\section{Thickness-driven crossover from three- to two-dimensional variable-range hopping}

Current flows along a film of thickness $d$ by hops between non-interacting states of localisation length $\xi$. Their density per unit volume and energy, $g$, is uniform in space and constant within $\Delta$ of the Fermi level; neither $g$ nor $\xi$ depends on $d$. We adopt Mott's optimisation: the conductance is $G_0e^{-S}$, with constant $G_0$ and
\begin{equation}
S=\min_R\left[\frac{2R}{\xi}+\frac{W}{k_BT}\right],\qquad W=\frac{1}{gV(R)},
\end{equation}
where $V(R)$ is the film volume within a distance $R$ of a site, averaged over the site's depth. We require $S\gg1$ and $W<\Delta$.

\subsection*{Scaling form}

The quantities $d$, $\xi$, $g$ and $k_BT$ involve only length and energy, so they form two dimensionless groups,
\begin{equation}
\lambda=\frac{2d}{\xi},\qquad t=\frac{T}{T_x},\qquad\text{with}\quad T_x=\frac{9\xi}{8\pi k_Bgd^4}.
\end{equation}
Put $r=R/d$ and $V=\pi d^3v(r)$. A plane displaced by $zd$ from the site lies inside the film with probability $1-|z|$ for $|z|\le1$, so
\begin{equation}
v=2\int_0^{\min(r,1)}(1-z)(r^2-z^2)\,dz=
\begin{cases}
\frac43r^3-\frac12r^4, & r\le1,\\
r^2-\frac16, & r\ge1.
\end{cases}
\end{equation}
The effective dimension $D=d\ln v/d\ln r$ equals $(24-12r)/(8-3r)$ and $12r^2/(6r^2-1)$ on these branches. Minimising $\lambda[r+4/(9tv)]$ gives
\begin{equation}\label{eq:vrh-solution}
t=\frac{4D}{9rv},\qquad S=\lambda r\left(1+\frac1D\right).
\end{equation}
As $r$ grows, $rv$ rises and $D$ falls from 3 to 2, so each $t$ has one solution. Because $S$ is stationary in $r$, only its explicit temperature dependence enters the local exponent,
\begin{equation}
p=-\frac{d\ln S}{d\ln T}=\frac{W}{k_BTS}=\frac{1}{1+D}.
\end{equation}
For the same reason, a small fractional reduction $\epsilon$ of $v$ raises $S$ by the fraction $p\epsilon$, to first order.

\subsection*{Limits}

Since $t\propto gTd^4/\xi$, high temperature, large thickness, high density of states and short localisation length all lead to $t\gg1$. There $r\simeq t^{-1/4}$, which is the bulk hop length $R_3=\frac38\xi(T_0/T)^{1/4}$. With $p=1/4$ and $\epsilon=3r/8$,
\begin{equation}\label{eq:vrh-three}
S=\left(\frac{T_0}{T}\right)^{1/4}\left[1+\frac{3}{32}t^{-1/4}+O(t^{-1/2})\right],\qquad T_0=\frac{512}{9\pi k_Bg\xi^3}.
\end{equation}

In the opposite limit, $t\ll1$, the hop length is $r\simeq(8/9t)^{1/3}$. With $p=1/3$ and $\epsilon=1/(6r^2)$,
\begin{equation}\label{eq:vrh-two}
S=\left(\frac{T_2}{T}\right)^{1/3}\left[1+\frac1{18}\left(\frac{9t}{8}\right)^{2/3}+O(t^{4/3})\right],\qquad T_2=\frac{27}{\pi k_Bgd\xi^2}.
\end{equation}

At fixed $t$, the group $\lambda$ multiplies $S$ and leaves $p$ unchanged. For $\lambda\gg1$ the crossover satisfies $S\gg1$. For $\lambda\lesssim1$ that premise requires $t\ll1$, leaving the two-dimensional law alone.

\subsection*{Location of the crossover}

The bulk hop length reaches the thickness, $R_3=d$, at $t=1$:
\begin{equation}
T_x=T_0\left(\frac{3\xi}{8d}\right)^4.
\end{equation}
Since $T=tT_x$, a criterion that fixes $t$ at another value, independent of $\lambda$, changes the coefficient but retains the $d^{-4}$ scaling. By Eq.~\eqref{eq:vrh-solution}, the film's own hop length equals $d$ at $t=32/25$, and $D=5/2$ at $r=8/9$, where $t=2.00$. The leading terms of Eqs.~\eqref{eq:vrh-three} and \eqref{eq:vrh-two} intersect at $t=3^{16}/4^{12}=2.57$.

\subsection*{A reduced titanium dioxide film}

We model a reduced TiO$_2$ film with $d=15$~nm by the assumed parameters $\xi=2$~nm, $g=5 \times 10^{18}$~eV$^{-1}$\,cm$^{-3}$ and $\Delta=0.1$~eV. For this model $\lambda=15$, $T_0=5.25 \times 10^{6}$~K, $T_2=3.32 \times 10^{5}$~K and $T_x=32.8$~K; $D=5/2$ occurs at $65.7$~K. At the ends of the measuring range, Eq.~\eqref{eq:vrh-solution} gives
\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $t$ & $R$ (nm) & $W$ (meV) & $S$ & $p$\\
\hline
$10$ & $0.305$ & $22.6$ & $9.00$ & $33.0$ & $0.317$\\
$200$ & $6.09$ & $9.96$ & $64.3$ & $13.7$ & $0.273$\\
\hline
\end{tabular}
\end{center}
Thus $S>10$ and $W<\Delta$ throughout. With their first corrections, Eq.~\eqref{eq:vrh-two} gives $S=33.0$ at the cold end and Eq.~\eqref{eq:vrh-three} gives $S=13.5$ at the warm end. The crossover temperature $T_x$ lies inside the range for thicknesses between $9.55$ and $20.2$~nm. The model film belongs to this interval, and on cooling its exponent drifts from $0.273$ to $0.317$ without reaching either $1/4$ or $1/3$.

The local exponent $p=1/(1+D)$, plotted against $t=T/T_x$ from Eq.~\eqref{eq:vrh-solution}, follows one curve for all $\lambda$ and falls from $1/3$ towards $1/4$ over several decades of temperature. The two points mark the model film, with $d=15$~nm and $T_x=32.8$~K, at $10$ and $200$~K. Its measuring range covers the steepest part of the curve, where neither limiting law has set in.

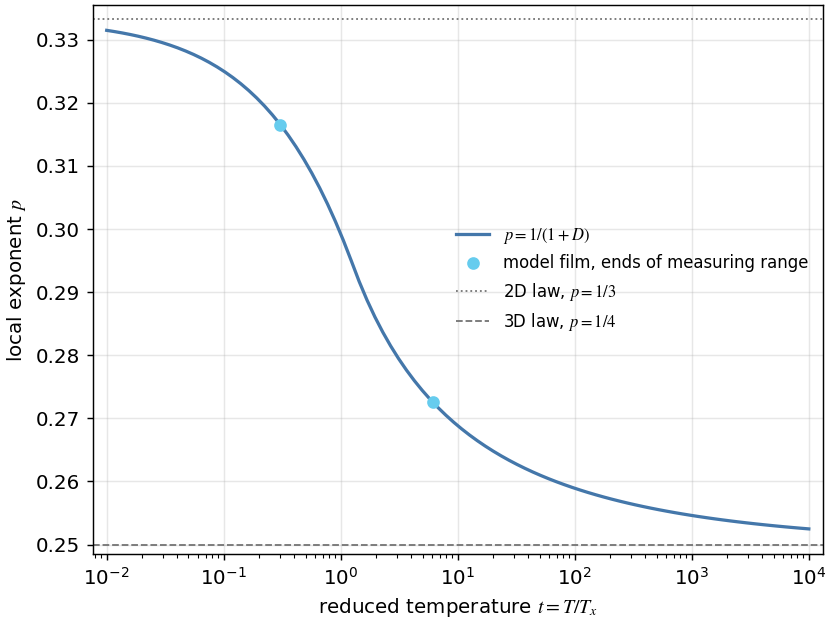

